# Pressure profile between regularly spaced pumps

## The duct and the conventions

A straight duct of constant cross-section $A$ runs along the $x$ axis and holds an ideal gas at a uniform temperature $T$. Its wall releases gas, and identical pumps at $x=0,\pm L,\pm 2L,\dots$ remove it. In the implanter beamline that serves as the example, the duct is the beam tube and the gas is carbon monoxide released by graphite liners.

Amounts of gas are measured as pressure times volume. A throughput $Q$, in Pa m³/s, then stands for $Q/(k_BT)$ molecules per second, where $k_B$ is Boltzmann's constant. Along the duct, $Q$ counts as positive toward increasing $x$. Three constants describe the system.

- The **gas load** $q$ is the throughput that the wall releases per unit length, in Pa m²/s.
- The **pumping speed** $S$, in m³/s, is defined at the duct. A pump removes the throughput $Sp$, where $p$ is the duct pressure at its port, so any connecting pipe is included in $S$.
- The **specific conductance** $c$, in m⁴/s, is conductance times length. A piece of duct of length $\ell$ without sources or pumps carries the throughput $(c/\ell)\,\Delta p$ under a pressure difference $\Delta p$.

We seek the steady state that repeats with period $L$, and from it the mean pressure $\bar p$ along the duct and the maximum pressure $p_{\max}$.

> **Predict.** One period releases the throughput $qL$. Which two pressures can you form from it, one with the pump and one with the duct?

Dividing $qL$ by the speed $S$ gives $qL/S$. Dividing it by the conductance $c/L$ of one period gives $qL^2/c$. The two routes below fix the coefficients of these pressures and show that they add:

$$
\bar p=qL\left(\frac1S+\frac{L}{12c}\right),\qquad
p_{\max}=qL\left(\frac1S+\frac{L}{8c}\right). \tag{1}
$$

## Route 1: balance of throughput in a continuous gas

### Step 1. Make the conductance law local

Apply the definition of $c$ to a slice between $x$ and $x+\Delta x$. The slice carries $c\,[p(x)-p(x+\Delta x)]/\Delta x$, and for $\Delta x\to0$ this becomes

$$
Q(x)=-c\,\frac{dp}{dx}. \tag{2}
$$

The minus sign makes gas flow toward lower pressure. This route takes (2) to hold at every point between the pumps, including where the wall adds gas.

### Step 2. Conserve the gas

> **Predict.** A slice contains no pump, and its content does not change with time. How do the throughputs at its two faces differ, and which way does the pressure profile curve?

The outflow at the right face equals the inflow at the left face plus the release from the wall, so $Q(x+\Delta x)-Q(x)=q\,\Delta x$. Hence $dQ/dx=q$, and with (2),

$$
c\,\frac{d^2p}{dx^2}=-q. \tag{3}
$$

The second derivative is constant and negative. Between two pumps the profile is therefore a parabola that opens downward.

### Step 3. Integrate over one period

Write $p_0$ for the pressure at the pump at $x=0$. Two integrations of (3) on $0<x<L$ give

$$
p(x)=p_0+Bx-\frac{qx^2}{2c},
$$

with a constant $B$. The pressure is continuous across a port and periodic, so $p(L)=p_0$. This requires $B=qL/(2c)$, and therefore

$$
p(x)=p_0+\frac{q\,x(L-x)}{2c},\qquad Q(x)=q\left(x-\frac L2\right). \tag{4}
$$

The throughput vanishes at $x=L/2$. The net flow runs toward the left pump in the left half of the period and toward the right pump in the right half.

### Step 4. Fix the pressure at the pump

> **Predict.** According to (4), the throughput $qL/2$ arrives at $x=0$ from the right. Is $p_0$ equal to $qL/(2S)$ or to $qL/S$?

The pump is fed from both sides. Just to its right the throughput is $Q(0^+)=-qL/2$. Just to its left, periodicity gives $Q(0^-)=Q(L^-)=qL/2$. The pump removes the difference:

$$
Sp_0=Q(0^-)-Q(0^+)=qL.
$$

Thus $p_0=qL/S$, and the whole profile is

$$
p(x)=\frac{qL}{S}+\frac{q\,x(L-x)}{2c},\qquad 0\le x\le L. \tag{5}
$$

### Step 5. Take the maximum and the mean

> **Predict.** The pressure rises from the port to a peak. Is the mean rise one half of the peak rise, or more?

The product $x(L-x)$ peaks at $x=L/2$ with the value $L^2/4$. Its mean over the period is

$$
\frac1L\int_0^L x(L-x)\,dx=\frac{L^2}{2}-\frac{L^2}{3}=\frac{L^2}{6}.
$$

Multiplication by $q/(2c)$ gives a peak rise of $qL^2/(8c)$ and a mean rise of $qL^2/(12c)$, which is two thirds of the peak rise. Adding $qL/S$ to each gives (1).

Since no net throughput crosses a midpoint, a wall that neither releases nor absorbs gas can be placed there without changing the solution. Equation (1) therefore also holds for a finite duct that ends in such walls half a spacing beyond its outermost pumps.

## Route 2: the lifetime of one molecule

This route follows single molecules from release to capture. It finds the pressure by counting the time they spend in each part of the duct, and it uses none of equations (2) to (5).

### Step 1. Set up a random walk

Divide one period into an even number $N$ of cells of length $a=L/N$ and volume $Aa$. Cell $j$ is centred at $x_j=ja$, and cell $0$ contains the pump. Cells whose labels differ by $N$ are equivalent, so we identify them and obtain a ring of $N$ cells with one pump.

The molecules move independently and without memory, by three rules in which a rate means a probability per unit time.

- Molecules are released into each cell at the rate $g=qa/(k_BT)$.
- A molecule hops to the left neighbour at the rate $w$ and to the right neighbour at the same rate.
- A molecule in the pump cell is also captured at the rate $\kappa$.

If cell $j$ holds $n_j$ molecules on average, its pressure is $p_j=n_jk_BT/(Aa)$.

> **Predict.** Which values of $w$ and $\kappa$ give this walk the specific conductance $c$ and the pumping speed $S$?

The net throughput from cell $j$ to cell $j+1$ is $k_BT\,w(n_j-n_{j+1})=wAa\,(p_j-p_{j+1})$. A length $\ell$ contains $\ell/a$ such links in series, so its conductance is $wAa^2/\ell$. The pump removes $k_BT\kappa n_0=\kappa Aa\,p_0$. Comparison with the definitions of $c$ and $S$ gives

$$
c=wAa^2,\qquad S=\kappa Aa. \tag{6}
$$

### Step 2. Find the time needed to reach a pump

Cut the ring open at the pump, so that the pump cell appears at both ends, as $0$ and as $N$. Start a molecule in cell $j$ and stop it when it first reaches either end. The number of hops $M$ has a finite mean, because each block of $N$ hops has a probability of at least $2^{-N}$ of ending the walk.

The hops are independent steps of $\pm1$ with mean zero and variance one, and the decision to stop does not depend on future hops. Under these conditions Wald's identities apply: the mean displacement at the stop is zero, and the mean square displacement at the stop equals $\langle M\rangle$.

> **Predict.** With what probability $P$ does the molecule end at $N$, and how many hops does it make on average?

The displacement is $N-j$ with probability $P$ and $-j$ with probability $1-P$. A zero mean requires $P=j/N$. The mean square displacement then gives

$$
\langle M\rangle=\frac jN\,(N-j)^2+\frac{N-j}{N}\,j^2=j(N-j).
$$

Each hop follows a wait of mean length $1/(2w)$, independent of the direction of the hop. With (6), the mean time to reach a pump is

$$
t_j=\frac{j(N-j)}{2w}=\frac{A\,x_j(L-x_j)}{2c}. \tag{7}
$$

The capture rate does not appear, because the molecule has not yet been in the pump cell.

### Step 3. Find the time needed to be captured

A molecule in the pump cell can hop out again and make an excursion before it returns. Let $\tau_0$ be its mean remaining lifetime, with all excursions included.

> **Predict.** Faster hopping makes escapes from the pump cell more frequent and each excursion shorter. Does $\tau_0$ rise or fall with $w$?

A stay in the pump cell lasts $1/(\kappa+2w)$ on average and ends in capture with probability $s=\kappa/(\kappa+2w)$. The number of stays has a geometric distribution with mean $1/s$, so the total time spent in the pump cell has the mean $1/\kappa$.

Every stay except the last is followed by an excursion, which makes the mean number of excursions $1/s-1=2w/\kappa$. An excursion starts next to the pump cell, and by (7) it lasts $t_1=t_{N-1}=(N-1)/(2w)$ on average. The sum of the two contributions is

$$
\tau_0=\frac1\kappa+\frac{2w}{\kappa}\,\frac{N-1}{2w}=\frac N\kappa=\frac{AL}{S}. \tag{8}
$$

The hopping rate cancels, and $\tau_0$ is the volume of one period divided by the pumping speed. Because the walk has no memory, a molecule released in cell $j$ has the mean lifetime

$$
\tau_j=t_j+\tau_0 .
$$

### Step 4. Turn lifetimes into pressures

Let $G_{ij}$ be the mean total time that a molecule released in cell $i$ spends in cell $j$. Its lifetime is the sum over the cells it visits, $\tau_i=\sum_jG_{ij}$. By Little's law, the mean population in a steady state is the arrival rate times the mean time spent. Applied to the molecules from each source cell, this gives $n_j=g\sum_iG_{ij}$.

> **Predict.** The lifetime sums over the second index of $G$, and the population sums over the first. Which property of the walk connects the two?

Let $r_i$ be the total rate of leaving cell $i$, equal to $2w+\kappa$ in the pump cell and $2w$ elsewhere. A specified hop out of cell $i$ has probability $w/r_i$, and a stay in cell $j$ lasts $1/r_j$ on average. A path of $m$ hops through the cells $i_0=i,\ i_1,\dots,i_m=j$ therefore contributes

$$
\frac{w}{r_{i_0}}\cdots\frac{w}{r_{i_{m-1}}}\cdot\frac1{r_{i_m}}=\frac{w^m}{r_{i_0}r_{i_1}\cdots r_{i_m}}
$$

to $G_{ij}$. The reversed path contributes the same amount to $G_{ji}$. Summing over all paths shows that $G_{ij}=G_{ji}$, and so $n_j=g\tau_j$. In terms of pressure,

$$
p_j=\frac{q\,\tau_j}{A}=\frac{qL}{S}+\frac{q\,x_j(L-x_j)}{2c}. \tag{9}
$$

The pressure in a cell is proportional to the mean lifetime of a molecule released there.

### Step 5. Take the maximum and the mean

The longest lifetime belongs to the cell $j=N/2$, where (9) gives $qL/S+qL^2/(8c)$ for every even $N$. For the mean, the sums of the integers and of their squares give

$$
\frac1N\sum_{j=0}^{N-1}j(N-j)=\frac{N(N-1)}{2}-\frac{(N-1)(2N-1)}{6}=\frac{N^2-1}{6}.
$$

With $a=L/N$, the mean of the cell pressures is

$$
\bar p_N=\frac{qL}{S}+\frac{qL^2}{12c}\left(1-\frac1{N^2}\right). \tag{10}
$$

Now let $N\to\infty$ at fixed $L$, $c$ and $S$, with $w$ and $\kappa$ adjusted according to (6). The last bracket tends to one, and both parts of (1) follow. In the same limit, the lifetime averaged over all released molecules is

$$
\bar\tau=\frac{A\bar p}{q}=\frac{AL}{S}+\frac{AL^2}{12c}. \tag{11}
$$

## What each route assumes

**Both routes** assume a steady, periodic state at one temperature, described by one pressure at each position along the duct. The load is uniform and independent of pressure, and the wall captures no gas. The pumps are identical, have a speed independent of pressure and return no gas. Each port has zero length along the axis, from the start in Route 1 and after the limit in Route 2. Both routes take a constant $c$ as an input.

**Route 1** adds the local law (2) and a pressure that is continuous at the ports and twice differentiable between them. It needs no picture of molecular motion, and the cross-section $A$ does not enter separately from $c$.

**Route 2** adds independent molecules that hop without memory, at one rate in both directions and in all cells. Equal rates to the left and right give the zero mean step in Wald's identities and the symmetry of $G$. Lack of memory allows $t_j$ and $\tau_0$ to be added. The uniform load allows $g$ to be taken out of the sum over source cells. The coefficient $1/12$ requires the limit of small cells, as (10) shows.

> **Predict.** Suppose that $c$ depended on pressure. Which part of the result would still follow from Route 1?

The pump pressure $p_0=qL/S$ would remain, because in a steady periodic state each pump removes the load of one period, whatever law carries the gas to it. The parabola would no longer follow, since (3) was obtained with a constant $c$.

## What larger pumps can do

At fixed $q$, $L$ and $c$, raising $S$ lowers the profile (5) by the same amount everywhere and leaves its shape unchanged. For every finite speed,

$$
\bar p>\frac{qL^2}{12c},\qquad p_{\max}>\frac{qL^2}{8c}, \tag{12}
$$

and these floors are the limits for $S\to\infty$. Larger pumps cannot remove the terms in $c$. In Route 2 these terms come from the time that passes before a molecule first reaches a pump, which the capture rate does not affect. The two terms of the mean pressure are equal at the speed $S_\times=12c/L$, so all further increases beyond $S_\times$ together can at most halve the mean pressure.

## A model implanter beamline

Take a circular beam tube with an inner diameter $d$ of 0.1 m at 300 K. Its pumps have a speed of 0.3 m³/s and a spacing of 3 m. The tube has the length $Z=2L$, and its ends, half a spacing beyond the two pumps, exchange no gas. The graphite liners release carbon monoxide, of molecular mass $m_{\rm CO}$ equal to 28 amu, at an assumed rate per unit area $q_A$ of 1.0 × 10⁻⁴ Pa m/s. The results below belong to this model and its assumed parameters.

The load per length is $q=\pi d\,q_A$, or 3.14 × 10⁻⁵ Pa m²/s. For $c$ the model adopts Knudsen's formula, which holds for free molecular flow in a long circular tube with diffusely reflecting walls:

$$
c=\frac{\pi}{12}\,\bar v\,d^3,\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m_{\rm CO}}}.
$$

The mean molecular speed $\bar v$ is 476 m/s, which makes $c$ equal to 0.125 m⁴/s and $S_\times$ equal to 0.499 m³/s. By (11), a molecule takes on average 0.0472 s to reach a pump for the first time and a further 0.0785 s to be captured.

The maximum pressure from (1) is 5.98 × 10⁻⁴ Pa. With an assumed hard-sphere collision cross-section $\sigma$ of 0.4 nm², the mean free path $k_BT/(\sqrt2\,\sigma p_{\max})$ at that pressure is 12.3 m. This is more than a hundred tube diameters, consistent with the premise of free molecular flow.

> **Predict.** Let an ion be lost from the beam in a single collision with a gas molecule. Does the loss over the whole tube depend on the mean pressure or on the maximum?

Take an assumed constant loss cross-section $\sigma_b$ of 0.1 nm², and let these collisions leave the gas profile unchanged. The beam current $I$ obeys $dI/dx=-\sigma_b\,p(x)\,I/(k_BT)$. The integral of $p$ over a whole number of periods is $Z\bar p$, so the lost fraction is set by the mean:

$$
f=1-\exp\left(-\frac{\sigma_bZ\bar p}{k_BT}\right).
$$

> **Predict.** You may double the total installed speed, either by doubling each pump or by installing twice as many pumps at half the spacing. Which choice gives the lower pressure?

Both choices halve $qL/S$. Halving the spacing also divides the terms in $c$ by four, so it gives the lower mean and the lower maximum. In each case of the table, the tube keeps its length and ends half a spacing beyond the outermost pumps.

| Speed and spacing | $p_0$ (Pa) | $\bar p$ (Pa) | $p_{\max}$ (Pa) | Beam loss (%) |
|---|---|---|---|---|
| $S$, $L$ | 3.14 × 10⁻⁴ | 5.03 × 10⁻⁴ | 5.98 × 10⁻⁴ | 7.03 |
| $2S$, $L$ | 1.57 × 10⁻⁴ | 3.46 × 10⁻⁴ | 4.41 × 10⁻⁴ | 4.89 |
| $S\to\infty$, $L$ | 0 | 1.89 × 10⁻⁴ | 2.83 × 10⁻⁴ | 2.70 |
| $S$, $L/2$ | 1.57 × 10⁻⁴ | 2.04 × 10⁻⁴ | 2.28 × 10⁻⁴ | 2.92 |

In this model, the original pumps at half the spacing give a lower maximum pressure than pumps of unlimited speed at the original spacing.

Larger pumps lower the parabola without changing its shape, whereas halving the spacing divides its rise from port to peak by four, from 2.83 × 10⁻⁴ Pa to 7.09 × 10⁻⁵ Pa. The curves show the profile (5) for the four cases of the table over one original period of 3 m, with $x$ measured from a pump in each case. The original speed $S$ is 0.3 m³/s, and all four curves have the same load $q$ of 3.14 × 10⁻⁵ Pa m²/s and the same specific conductance $c$ of 0.125 m⁴/s.

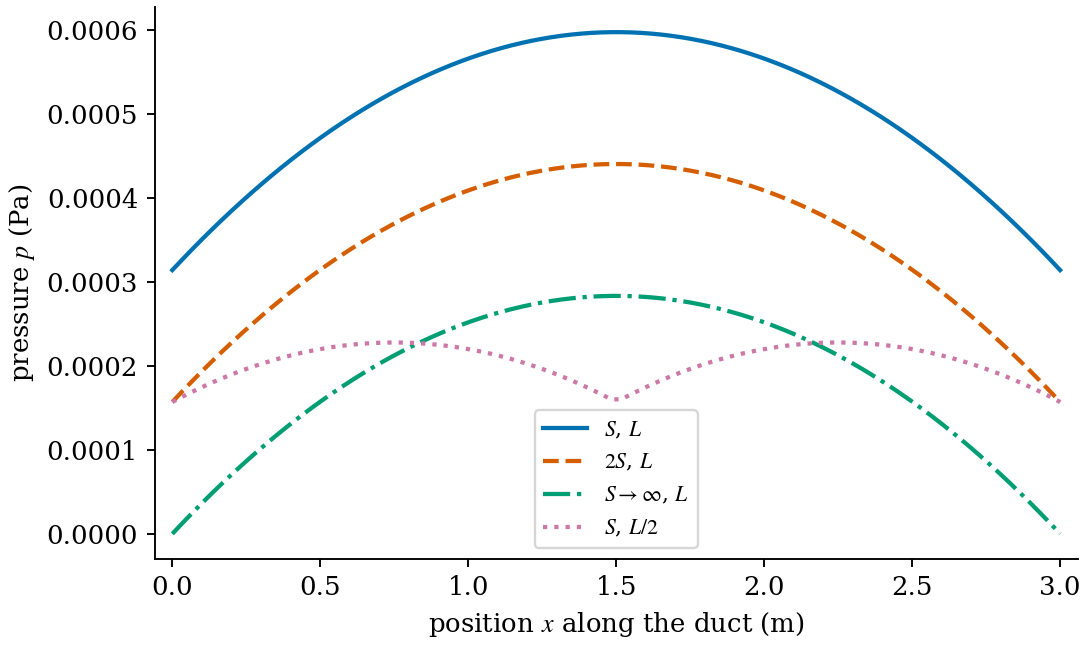

> **Predict.** A long duct of the same diameter and load is to reach a mean pressure $p_*$ of 1.5 × 10⁻⁴ Pa. Can any pump achieve this at the original spacing?

None can, because the target lies below the floor of 1.89 × 10⁻⁴ Pa. By (12), the spacing has to be less than $\sqrt{12cp_*/q}$, which is 2.67 m, whatever the pump. For a given speed, setting $\bar p=p_*$ in (1) gives a quadratic equation in $L$ whose positive root is

$$
L_*=\frac{6c}{S}\left(\sqrt{1+\frac{p_*S^2}{3cq}}-1\right).
$$

The mean pressure rises with $L$, so the original pumps meet the target at any spacing up to 1.16 m.